Dear colleague,

The quarter revival of a nitrogen-type rotor measures the difference between the weights of even and odd J when the gas is warm, and it loses that meaning when the gas is cold. Below I derive both limits, and the scaling with time, kick strength, nuclear spin and pulse length. The numbers are for a rigid-rotor model of N₂ with T_rev = 8.4 ps and even:odd weights 2:1.

1. PREMISES AND GROUPS

The levels are E_J = hcB J(J+1), with B a wavenumber. I neglect centrifugal distortion, collisions and dephasing. The gas starts in thermal equilibrium over both ladders, with weights g_e for even J and g_o for odd J. A short, linearly polarised, non-resonant pulse acts through −¼Δα ε(t)² cos²θ, where ε is the field envelope. It multiplies the state by exp(iP cos²θ), with P = (Δα/4ħ)∫ε² dt.

cos²θ couples J to J and J±2. The beat between J and J+2 has frequency cB(4J+6), and with T_rev = 1/(2cB) its phase is

ω_J t = 2π(2J+3) t/T_rev.

Let I_m be the moment of inertia, so that T_rev = 2πI_m/ħ. The problem contains t, I_m, ħ, kT, the impulse ħP and the rms pulse length τ_p. Energy and time suffice as units, which leaves four groups. To these comes the weight contrast δ:

t/T_rev,  σ = hcB/kT = h/(2kT T_rev),  P,  τ_p/T_rev,  δ = (g_e − g_o)/(g_e + g_o).

Two combinations are free of ħ and govern the classical regime:

τ_th = √(I_m/2kT) = T_rev √σ/(2π),
κ = P√(2σ) = ħP/√(I_m kT).

At 300 K the model has σ = 0.00952 and τ_th = 130 fs. The weights give δ = 1/3.

2. THE SIGNAL TO FIRST ORDER IN P

Write A = cos²θ and let p_J be the population of one (J,M) state. Expanding the kick gives ⟨A(t)⟩ = 1/3 − iP⟨[A, A(t)]⟩, and therefore

s(t) = ⟨cos²θ⟩ − 1/3 = 2P Σ_J S_J (p_J − p_{J+2}) sin ω_J t.

Here S_J is the sum over M of |⟨J+2,M|cos²θ|J,M⟩|²:

S_J = 2(J+1)(J+2)/[15(2J+3)].

With y = J + 3/2 and Z = Σ g_J(2J+1)e^(−σJ(J+1)), the signal becomes

s = (4P/15Z) Σ_J g_J F(y) sin ω_J t,
F(y) = [(y² − ¼)/y] sinh(2σy) e^(−σ(y²+3/4)).

Now shift the clock, t = t₀ + τ.

t₀ = T_rev: the phase gains a multiple of 2π, and the trace repeats.
t₀ = T_rev/2: the phase gains an odd multiple of π. Every beat changes sign; the constant part of ⟨cos²θ⟩ does not.
t₀ = T_rev/4: the phase gains πJ + 3π/2, so sin ω_J t becomes −(−1)^J cos ω_J τ.

The last line carries two messages. Even and odd ladders enter with opposite sign, and sines have turned into cosines. The quarter revival therefore has a different shape from the full one, besides a different size.

3. TEMPERATURE: THE WARM LIMIT, σ → 0

Let D be the depth of the signal below 1/3 at the centre, t = T_rev/4. It contains two sums over J ≥ 0:

C = Σ F(y),  A₋ = Σ (−1)^J F(y).

For C, note that F is even in y and vanishes at y = ±½. Thus C is half the sum over all half-integers, and Poisson summation turns it into half the integral over y, up to terms of order e^(−π²/σ) times powers of σ. Expanding sinh and using Gaussian moments,

C = ½√(π/σ) (1 − σ/4 + …).

For A₋, the small-σ form F ≈ 2σ(J+1)(J+2) and the Abel sum Σ(−1)^J (J+1)(J+2) = 1/4 give A₋ = σ/2 to leading order. The alternating part of Z is exponentially small by the same Poisson argument, so Z = ½(g_e+g_o)(1/σ)(1 + σ/3 + …). Together,

D = (4Pσ/15)(δC + A₋)(1 − σ/3 + …)
  = (2√π/15) P δ √σ [1 − 7σ/12 + σ^(3/2)/(√π δ) + …].

The leading term is the weight rule: depth proportional to g_e − g_o at fixed g_e + g_o, and to T^(−1/2). The contribution of the last term to D does not depend on δ. It comes from the lower end of the ladder, where successive terms fail to cancel.

4. TEMPERATURE: THE COLD LIMIT, σ → ∞

With g_e > 0, J = 0 takes all the population. One beat survives, s = (8P/45) sin(6πt/T_rev), and the centre of the quarter revival is as deep as the beat is high. The first correction comes from J = 1, through its beat (S₁/S₀ = 9/5) and through Z (three states):

D = (8P/45)[1 − (24/5)(g_o/g_e) e^(−2σ) + …].

The weights have left the leading term. Here are the leading weight rule and the full sum over J, both as D/P:

T = 300 K: σ = 0.00952, rule 0.00769, full sum 0.00766
T = 30 K: σ = 0.0952, rule 0.0243, full sum 0.0242
T = 3 K: σ = 0.952, rule 0.0769, full sum 0.125
T = 1 K: σ = 2.86, rule 0.133, full sum 0.176

I place the crossover where the weight term δC equals the weight-blind term A₋. The leading forms give σ = (√π δ)^(2/3) = 0.704, or T = 4.06 K. The full sums balance at σ = 0.623, or T = 4.59 K.

On cooling, the full sum first follows the weight rule, then rises above it and levels off at the cold limit 8/45, while the rule keeps climbing. The figure shows D/P against temperature for a short, weak kick, with T_rev = 8.4 ps and even:odd weights 2:1 held fixed. The vertical line marks the temperature at which the full sums δC and A₋ balance.

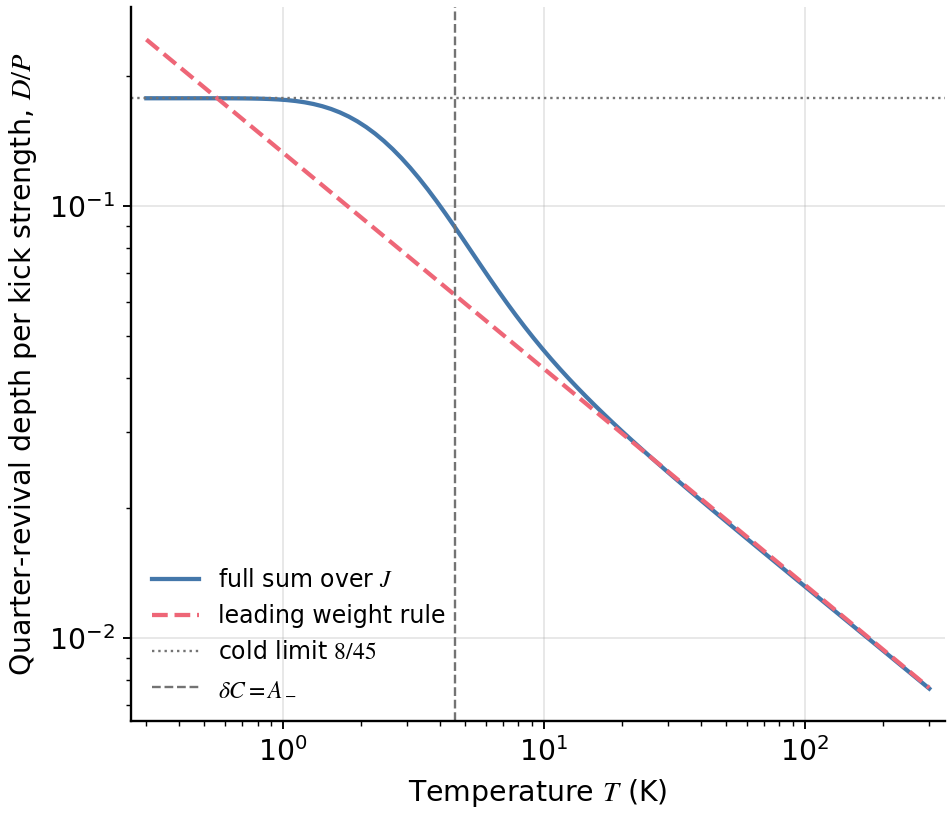

5. WEIGHT CONTRAST AND NUCLEAR SPIN

Two identical nuclei of spin i have (2i+1)(i+1) symmetric and (2i+1)i antisymmetric spin states. For bosonic nuclei in an electronic state that is symmetric under their exchange, even J takes the symmetric set. Then δ = 1/(2i+1), and i = 1 gives the ratio 2:1. Fermionic nuclei in the same electronic state reverse the sign of δ.

Large contrast: δ = 1 means a single even ladder, with D = (2√π/15)P√σ in the warm limit. A small odd share lowers this by the factor 1 − 2g_o/(g_e+g_o).

Small contrast: for large i, δ = (1/2i)(1 − 1/2i + …), and the weight term fades. At δ = 0 there remains

D = (2P/15) σ² (1 − σ/3 + …),

which falls as T^(−2) instead of T^(−1/2). The two terms match when δ = σ^(3/2)/√π. At 300 K that means 2i+1 = 1910, so the contrast 1/3 lies deep in the weight-rule regime. For negative δ the two terms oppose each other, and in leading order the centre signal vanishes at σ = (√π|δ|)^(2/3).

6. TIME WITHIN A REVIVAL

Measure the delay from the nearest revival centre as w = τ/τ_th, and let σ → 0 at fixed w. Near the full revival the alternating part of the weights cancels between neighbouring J, and

s = (4P√σ/15) G(w),  G(w) = ∫₀^∞ 2r² e^(−r²) sin(2rw) dr.

Near the quarter revival the cosine integral appears instead:

s = −δ (4P√σ/15)(√π/2)(1 − 2w²) e^(−w²).

Short delays: G = 2w(1 − 4w²/3 + …). Just after the kick this gives s = (16π/15)P t/T_rev, free of temperature and weights. The slope holds at any σ, because the kick adds an angular velocity proportional to sin 2θ, and the isotropic mean of sin² 2θ is 8/15.

Long delays: integration by parts gives G = −(1/2w³)(1 + 3/w² + …). The full revival thus has a power-law tail, negative after the centre and positive before it, while the quarter revival dies as a Gaussian. The magnitudes of the two leading forms of G meet at w = 1/√2, which is 92.2 fs at 300 K.

The first crest of G is 0.733, at w = 0.596. In the warm, weak-kick limit the ratio of quarter depth to full crest is therefore

(√π/2) δ/G_crest = 0.403.

It differs from δ itself because a cosine sum is being compared with a sine sum.

7. KICK STRENGTH

Let σ → 0 at fixed κ, so that the rotor is classical between revivals. Take n as the axis direction just after the kick, and v as the unit vector along its velocity. After rotation by an angle φ,

cos²θ = ½(n_z² + v_z²) + ½(n_z² − v_z²) cos 2φ + n_z v_z sin 2φ.

At the quarter revival the beat phase 2φ is shifted by 3π/2 + πJ. At the centre the cosine term gives zero and the sine term gives −(−1)^J n_z v_z. Weighting the ladders, the depth below the time-averaged alignment is

D_κ = δ⟨n_z v_z⟩ = δ ∫₀^(π/2) cos θ sin²θ m(κ sin 2θ) dθ.

The function m(k) is the mean cosine between the momentum and the kick, for a two-dimensional unit Gaussian displaced by k:

m(k) = √(π/8) k e^(−k²/4) [I₀(k²/4) + I₁(k²/4)],

with I₀ and I₁ the modified Bessel functions.

Weak kick: m = √(π/8) k(1 − k²/8 + …), hence

D_κ = (4/15)√(π/8) δκ (1 − 2κ²/21 + …).

Inserting κ = P√(2σ) returns the weight rule of section 3, now by a classical route. No term in κ² appears, since D_κ is odd in κ.

Strong kick: m = 1 − 1/(2k²) + …, and the depth saturates at δ/3. The correction integral diverges logarithmically at the equator, where the kick vanishes. The thermal momentum cuts it off at |cos θ| of order 1/κ, so that

D_κ = δ[1/3 − (ln κ)/(8κ²) + …],

with the next term of order 1/κ². The two leading forms meet at κ = (5/4)√(8/π) = 1.99. At 300 K this is P = 14.5.

Take an assumed strength P = 2. Then κ = 0.276 at 300 K, and the weak-kick correction 2κ²/21 is 0.73 percent.

8. PULSE LENGTH

To first order in P, a Gaussian intensity profile of rms duration τ_p multiplies each beat by exp(−ω_J²τ_p²/2), once the pulse is over. Put p = τ_p/τ_th and λ² = 1 + 2p². In the warm limit the exponent −r² becomes −λ²r², so every revival is stretched in time by λ and reduced by λ³. The ratio of quarter depth to full crest is unchanged at this order.

Short pulse: the reduction factor is 1 − 3p² + ….
Long pulse: it is (√2 p)^(−3)(1 − 3/(4p²) + …), as long as σλ² ≪ 1.
The leading forms 1 and (√2 p)^(−3) meet at p = 1/√2, the same 92.2 fs as above.

The weight-blind term A₋ comes from low J and keeps its leading value σ/2 while σλ² ≪ 1. Relative to the weight term it grows as λ³. The ratio of the two terms is then (σλ²)^(3/2)/(√π δ), which is the ratio of section 3 with σ replaced by σλ².

9. NUMBERS FOR YOUR TRACE

For 300 K, the assumed P = 2 and an assumed rms pulse length of 50 fs, p = 0.383 and the reduction factor is 0.680. The leading forms then predict:

Quarter revival, centred at 2.10 ps: a dip of depth 0.0104.
Half revival, centred at 4.20 ps: the inverted full revival.
Full revival, centred at 8.4 ps: a crest of height 0.0259, later than the centre by 88.4 fs.

To extract the weights from a warm, weakly kicked sample, divide the quarter depth by the full crest, and then divide by 1.21. The result is δ, and g_e/g_o = (1+δ)/(1−δ).